Appendix. Intensity statistics and detwinning for a two-domain merohedral twin

1. Premises and conventions

The twin consists of two domains of one crystal structure. They are related by a twofold operation T that maps the reciprocal lattice onto itself but does not belong to the Laue group of the structure. The twin is merohedral when this coincidence of lattices follows from the crystal system, and pseudo-merohedral when it follows from special values of the cell parameters. A reflection is labelled by its reciprocal-lattice vector g, with |g| = 1/d for the plane spacing d. Its structure factor is F(g) = ∑ fⱼ exp(2πi g·rⱼ), where the sum runs over the atoms of the cell, with positions rⱼ and scattering factors fⱼ. The premises are as follows.

(P1) The scattering is kinematic, so the integrated intensity from a domain is proportional to its volume and to J = |F|². The fⱼ are real, so Friedel's law J(−g) = J(g) holds. The Lorentz, polarisation and absorption factors are the same for both domains and have been divided out, together with the overall scale.

(P2) The domains scatter without mutual interference, and their superposed reflections are integrated as one. Their volume fractions are 1 − α and α for all reflections. The larger domain is called the first, so that 0 ≤ α ≤ 1/2.

(P3) The reflections obey acentric Wilson statistics: the real and imaginary parts of F are independent Gaussian variables of mean zero and variance μ/2. By the central limit theorem, this is the limiting distribution for a sum of many independent terms of comparable size with uniformly distributed phases.

(P4) Structure factors of reflections that are not equivalent under the Laue group are statistically independent. Reflections that are compared with one another have the same μ.

(P5) The intensities are free of measurement error, except where errors are introduced in Sections 6 and 7.

Centric reflections, whose phases are restricted by symmetry, do not satisfy (P3) and are left out. So are reflections that T maps onto a Laue equivalent, since they have no independent twin mate. Angle brackets denote averages over the distribution fixed by (P3) and (P4), and P( ) denotes a probability.

2. The twinned intensities

Let J₁ = J(g) and J₂ = J(Tg) be the intensities of two twin mates in an untwinned crystal. At the position g the first domain contributes its reflection g and the second domain its reflection Tg. Since T applied twice is the identity, the roles are exchanged at the position Tg. By (P1) and (P2) the observed intensities are

I₁ = (1 − α)J₁ + αJ₂,   I₂ = αJ₁ + (1 − α)J₂.   (1)

Define δ = 1 − 2α, which runs from 1 for an untwinned crystal to 0 for a perfect twin, α = 1/2. Adding and subtracting the two equations gives

I₁ + I₂ = J₁ + J₂,   I₁ − I₂ = δ(J₁ − J₂).   (2)

Twinning therefore preserves the sum of a pair and multiplies its difference by δ. Substituting α = (1 − δ)/2 gives two identities that are needed below:

α(1 − α) = (1 − δ²)/4,   (1 − α)² + α² = (1 + δ²)/2.   (3)

3. Second moment and distribution of one intensity

By (P3) the probability density of F in the complex plane is exp(−|F|²/μ)/(πμ). The ring between |F| and |F| + d|F| has the area 2π|F| d|F| = π dJ. The density of J is therefore exponential:

p(J) = exp(−J/μ)/μ,   J ≥ 0.   (4)

Integration by parts gives ⟨J⟩ = μ and ⟨J²⟩ = 2μ², and independence (P4) gives ⟨J₁J₂⟩ = μ². Let I stand for either intensity in (1). Its mean is ⟨I⟩ = μ for every α, and its mean square is

⟨I²⟩ = 2μ²(1 − α)² + 2μ²α(1 − α) + 2μ²α².

Collecting the powers of α yields

⟨I²⟩/⟨I⟩² = 2(1 − α + α²) = (3 + δ²)/2.   (5)

The ratio falls from 2 at α = 0 to 3/2 at α = 1/2. It equals ⟨z²⟩ for the normalised intensity z = I/μ. Reflections with different μ can thus be pooled once each intensity has been divided by its own μ.

For the full distribution of z, write e(z; m) = exp(−z/m)/m for the exponential density of mean m. By (1) and (4), z is the sum of two independent exponential variables with means 1 − α and α. Its density is their convolution, which for 0 < α < 1/2 is

p(z) = ∫ e(y; α) e(z − y; 1 − α) dy   (y from 0 to z)
     = [exp(−z/(1 − α)) − exp(−z/α)]/δ
     = [(1 − α) e(z; 1 − α) − α e(z; α)]/δ.   (6)

The factor 1/δ arises because the integrand depends on y through exp[−yδ/(α(1 − α))] and carries the prefactor 1/[α(1 − α)].

Expanding the exponentials for small z gives p(z) = z/[α(1 − α)] to leading order. The fraction of reflections below a small threshold z₀ then starts as z₀²/[2α(1 − α)], whereas by (4) it starts as z₀ in an untwinned crystal. Twinning thus depletes the weakest reflections.

4. The statistic H of twin mates

For a pair of twin mates define

H = |I₁ − I₂|/(I₁ + I₂).   (7)

Introduce the sum S = J₁ + J₂ and the share u = J₁/S, so that J₁ = Su and J₂ = S(1 − u), with S ≥ 0 and 0 ≤ u ≤ 1. The Jacobian of this change of variables has the modulus S. By (4) and (P4) the joint density of J₁ and J₂ is exp(−S/μ)/μ², and so the joint density of S and u is

p(S, u) = S exp(−S/μ)/μ².   (8)

This does not depend on u, and its integral over S is 1. Hence u is uniform on [0, 1] and independent of S. By (2),

H = δ|J₁ − J₂|/S = δ|2u − 1|.

Because 2u − 1 is uniform on [−1, 1], its modulus is uniform on [0, 1]. For α < 1/2 it follows that H is uniform on [0, 1 − 2α]:

P(H < t) = t/(1 − 2α),   0 ≤ t ≤ 1 − 2α.   (9)

For α = 1/2, H vanishes for every pair. The parameter μ has dropped out, so pairs with different μ can be pooled without normalisation. Integrating H and H² against the constant density 1/δ gives

⟨H⟩ = δ/2 = 1/2 − α,   ⟨H²⟩ = δ²/3.   (10)

The variance of H is δ²/3 − δ²/4 = δ²/12. Let Hₙ be the average of H over n pairs, chosen so that their 2n reflections are pairwise inequivalent under the Laue group and hence independent by (P4). By (10) an unbiased estimate of the twin fraction and its standard deviation are

αₙ = 1/2 − Hₙ,   σ(αₙ) = δ/√(12n).   (11)

5. The statistic L of local pairs

A local pair consists of two reflections g and g′ that are neighbours in reciprocal space and are taken to share one value of μ. They are chosen so that g, Tg, g′ and Tg′ are pairwise inequivalent. By (P4) their normalised intensities z and z′ are then independent, and each has the density (6). Define

L = (I − I′)/(I + I′) = (z − z′)/(z + z′).   (12)

For −1 < t < 1, the condition L < t is equivalent to z < sz′, with s = (1 + t)/(1 − t).

First let z and z′ be exponential with means m and m′, and call the probability of this condition Q(m, m′). At fixed z′ it is 1 − exp(−sz′/m). Averaging over z′ from 0 to ∞ gives

Q(m, m′) = ∫ e(z′; m′)[1 − exp(−sz′/m)] dz′
         = sm′/(m + sm′)
         = m′(1 + t)/[m(1 − t) + m′(1 + t)].   (13)

The probability P(L < t) is linear in each of the two densities, and (6) is a linear combination of two exponential densities. For 0 < α < 1/2 the probability is therefore a sum of four terms:

δ² P(L < t) = (1 − α)² Q(1 − α, 1 − α) + α² Q(α, α) − α(1 − α)[Q(α, 1 − α) + Q(1 − α, α)].

By (13), each term with equal means has Q = (1 + t)/2. The two mixed terms add up to

(1 − α)(1 + t)/(1 + δt) + α(1 + t)/(1 − δt) = 1 + (1 − δ²)t/(1 − δ²t²).

Inserting these values and using (3) gives

P(L < t) = 1/2 + [t/(4δ²)] [1 + δ² − (1 − δ²)²/(1 − δ²t²)].

Exchanging z and z′ reverses the sign of L and leaves their joint density unchanged. The cumulative distribution of |L| is consequently C(t) = 2P(L < t) − 1 for 0 ≤ t < 1. When the last bracket is put over one denominator, its numerator is δ²[3 − δ² − (1 + δ²)t²], and the factor δ² cancels. Separating the term t leaves

C(t) = t + t(1 − t²)(1 − δ²)/[2(1 − δ²t²)].   (14)

For fixed untwinned intensities, L is a bounded and continuous function of α, so (14) and the mean derived from it extend to both ends of the range of α. An untwinned crystal has C(t) = t, and a perfect twin has C(t) = t(3 − t²)/2.

The mean of a variable confined to [0, 1] is the integral of 1 − C(t) over that interval. With the substitution v = t²,

⟨|L|⟩ = 1/2 − [(1 − δ²)/4] ∫ (1 − v)/(1 − δ²v) dv   (v from 0 to 1).   (15)

The integrand equals 1/δ² − (1 − δ²)/[δ²(1 − δ²v)], and its integral is 1/δ² + (1 − δ²) ln(1 − δ²)/δ⁴. Therefore

⟨|L|⟩ = 1/2 − (1 − δ²)/(4δ²) − (1 − δ²)² ln(1 − δ²)/(4δ⁴).   (16)

At δ = 1 the prefactor of the integral in (15) vanishes, and ⟨|L|⟩ = 1/2. At δ = 0 the integral is 1/2, and ⟨|L|⟩ = 1/2 − 1/8 = 3/8.

The change between these values is monotonic. The factor (1 − δ²)/(1 − δ²t²) in (14) has the derivative −(1 − t²)/(1 − δ²t²)² with respect to δ², which is negative for t < 1. As α grows, δ² decreases, C(t) rises at every t between 0 and 1, and ⟨|L|⟩ falls.

For small δ the integral in (15) is 1/2 + δ²/6 + O(δ⁴), so that

⟨|L|⟩ = 3/8 + δ²/12 + O(δ⁴).   (17)

Near a perfect twin, ⟨|L|⟩ and the moment ratio (5) thus depart from their limits in second order in δ, whereas ⟨H⟩ does so in first order.

The plot below shows the three statistics (5), (10) and (16) against α, each rescaled to run from 1 for an untwinned crystal to 0 for a perfect twin. The rescaled ⟨H⟩ is the straight line δ and keeps its slope up to α = 1/2. The rescaled moment ratio is δ² and the rescaled ⟨|L|⟩ approaches 2δ²/3 for small δ, so both flatten there and distinguish poorly between a nearly perfect twin and a perfect one.

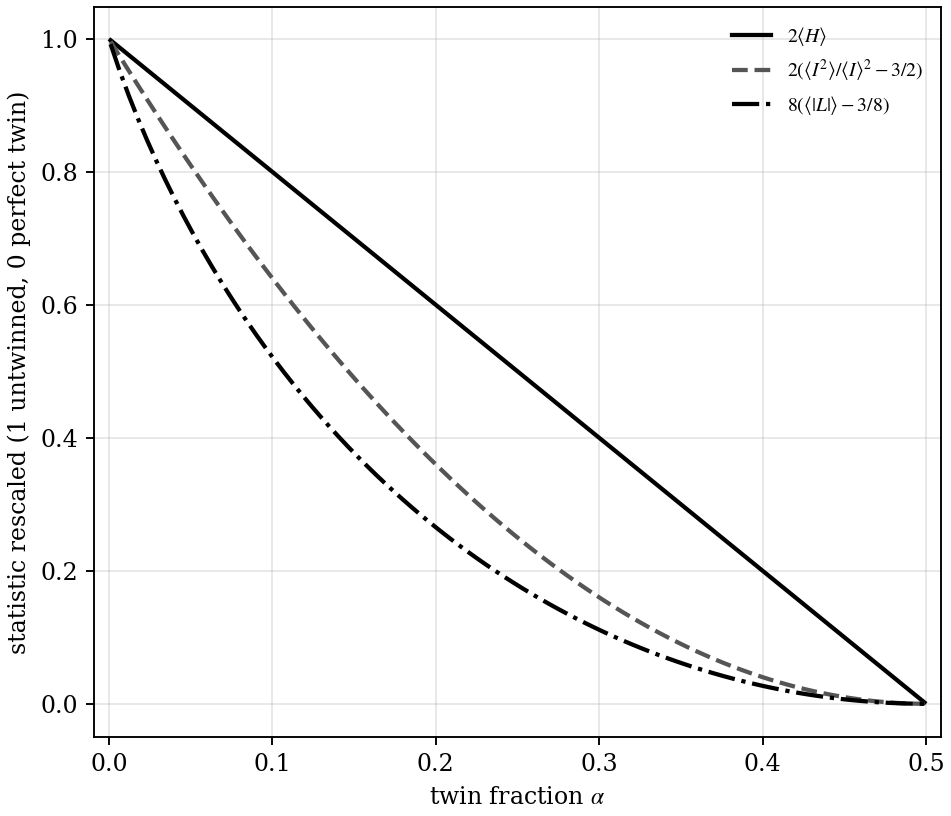

6. Detwinning and its variance

The linear system (1) has the determinant (1 − α)² − α² = δ. At α = 1/2 its two equations coincide, and they determine the sum J₁ + J₂ while leaving the difference open. For α < 1/2, solving (2) gives

J₁ = [(1 − α)I₁ − αI₂]/δ = (I₁ + I₂)/2 + (I₁ − I₂)/(2δ),
J₂ = [(1 − α)I₂ − αI₁]/δ = (I₁ + I₂)/2 − (I₁ − I₂)/(2δ).   (18)

Now let the measured I₁ and I₂ carry independent errors of mean zero and variances σ₁² and σ₂², and let α be known. Variances and covariances in this section refer to these errors, at fixed true intensities. Since (18) is linear, the detwinned values are unbiased. Each input variance enters with the square of its coefficient, or in the covariance with the product of its two coefficients:

var(J₁) = [(1 − α)²σ₁² + α²σ₂²]/δ²,
var(J₂) = [α²σ₁² + (1 − α)²σ₂²]/δ²,
cov(J₁, J₂) = −α(1 − α)(σ₁² + σ₂²)/δ².   (19)

For equal errors, σ₁ = σ₂ = σ, both variances are Gσ², where

G = [(1 − α)² + α²]/(1 − 2α)² = (1 + 1/δ²)/2.   (20)

Detwinning multiplies the variance by this factor, which is 1 at α = 0, increases with α and diverges as α approaches 1/2. Dividing the covariance by Gσ² and using (3) gives the correlation coefficient of the two detwinned values:

ρ = −(1 − δ²)/(1 + δ²).   (21)

The effect of a wrong twin fraction also follows from (18). Let error-free intensities be detwinned with a trial value α′ < 1/2, and put δ′ = 1 − 2α′. By (2) the first result is J₁′ = (J₁ + J₂)/2 + δ(J₁ − J₂)/(2δ′), so that

J₁′ − J₁ = (J₁ − J₂)(α′ − α)/(1 − 2α′).   (22)

The second result is shifted by the opposite amount. The smaller of the two is (I₁ + I₂)(1 − H/δ′)/2, which is negative when H > δ′. By (9), no pair gives a negative value for α′ ≤ α. For α′ > α, the fraction of pairs that do is 1 − δ′/δ = 2(α′ − α)/(1 − 2α).

Finally, let α be replaced by the estimate (11), obtained from other pairs and hence independent of the errors in I₁ and I₂. From (18), ∂J₁/∂α = (I₁ − I₂)/δ² at fixed measured intensities. Propagating the errors to first order gives, for either member of the pair,

var(J) = Gσ² + (I₁ − I₂)² σ(αₙ)²/δ⁴.   (23)

7. Numerical illustration: a monoclinic crystal with β near a right angle

Consider a model crystal of an anthraquinone-type molecule in the assumed space group P2₁, with unique axis b and Laue group 2/m. Its assumed cell is a = 8 Å, b = 5 Å, c = 16 Å and β = 90.1°. The assumed twin operation is a twofold rotation about the a axis. The data extend to a spacing d₀ = 0.8 Å, and two spots are assumed to be integrated as one when their centres are closer than w = 0.01 Å⁻¹. All results of this section belong to this model.

The overlap required by (P2) is checked first. In Cartesian axes with the first along a and the second along b, the cell vectors are (a, 0, 0), (0, b, 0) and (c cos β, 0, c sin β). The vector whose scalar products with them are h, k and l is

g(h, k, l) = (h/a, k/b, l/(c sin β) − (h/a) cot β).

The twin rotation reverses the second and third Cartesian components. It places the reflection (h, −k, −l) of the second domain at (h/a, k/b, l/(c sin β) + (h/a) cot β). The two superposed spots are therefore separated by

Δ = 2|h cot β|/a ≤ 2|cot β|/d₀,   (24)

where the inequality follows from |h|/a ≤ |g| ≤ 1/d₀. The bound is 0.00436 Å⁻¹, which is less than w, so every such pair of spots is integrated as one. Since c is the longest edge, distinct reciprocal-lattice points of one domain are at least 1/c = 0.0625 Å⁻¹ apart. This exceeds w plus the bound on Δ, so other spots remain separate. The crystal is a pseudo-merohedral twin to which (1) applies.

The usable reflections follow from the symmetry. In the Laue group 2/m the mate (h, −k, −l) is equivalent to (h, k, l) when h = 0 or l = 0. Two atoms related by the screw axis, at the fractional coordinates (X, Y, Z) and (−X, Y + 1/2, −Z), contribute to F the term

2f cos[2π(hX + lZ − k/4)] exp[2πi(kY + k/4)].

For k = 0 this is real, so those reflections are centric. For k ≠ 0 and uniformly distributed Y its phase is uniform. The statistics are therefore taken over reflections with h, k and l all nonzero, for which (P3) and (P4) are assumed.

Take as a made-up reading an average Hₙ = 0.19 over n = 300 error-free pairs, chosen as in Section 4. Equation (11) gives αₙ = 0.310 and δ = 0.380, and with this δ the standard deviation is σ(αₙ) = 0.0063. At this twin fraction, H is uniform between 0 and 0.380. Equation (5) predicts ⟨I²⟩/⟨I⟩² = 1.572, between the untwinned value 2 and the perfect-twin value 3/2. Equation (16) predicts ⟨|L|⟩ = 0.387, between 1/2 and 3/8. By (20), detwinning multiplies the variance by G = 3.96 and the standard deviation by 1.99.

Let one further pair have the made-up readings I₁ = 120 and I₂ = 80 in arbitrary units, each with an independent error of standard deviation σ = 3. Its value H = 0.200 is below δ, so both detwinned intensities are positive. Equation (18) gives J₁ = 152.6 and J₂ = 47.4. At fixed α each has the standard deviation σ√G = 5.97, and by (21) their correlation coefficient is −0.748. The uncertainty of the twin fraction contributes |I₁ − I₂|σ(αₙ)/δ² = 1.75, which adds in quadrature according to (23). The total standard deviation of each detwinned intensity is 6.22.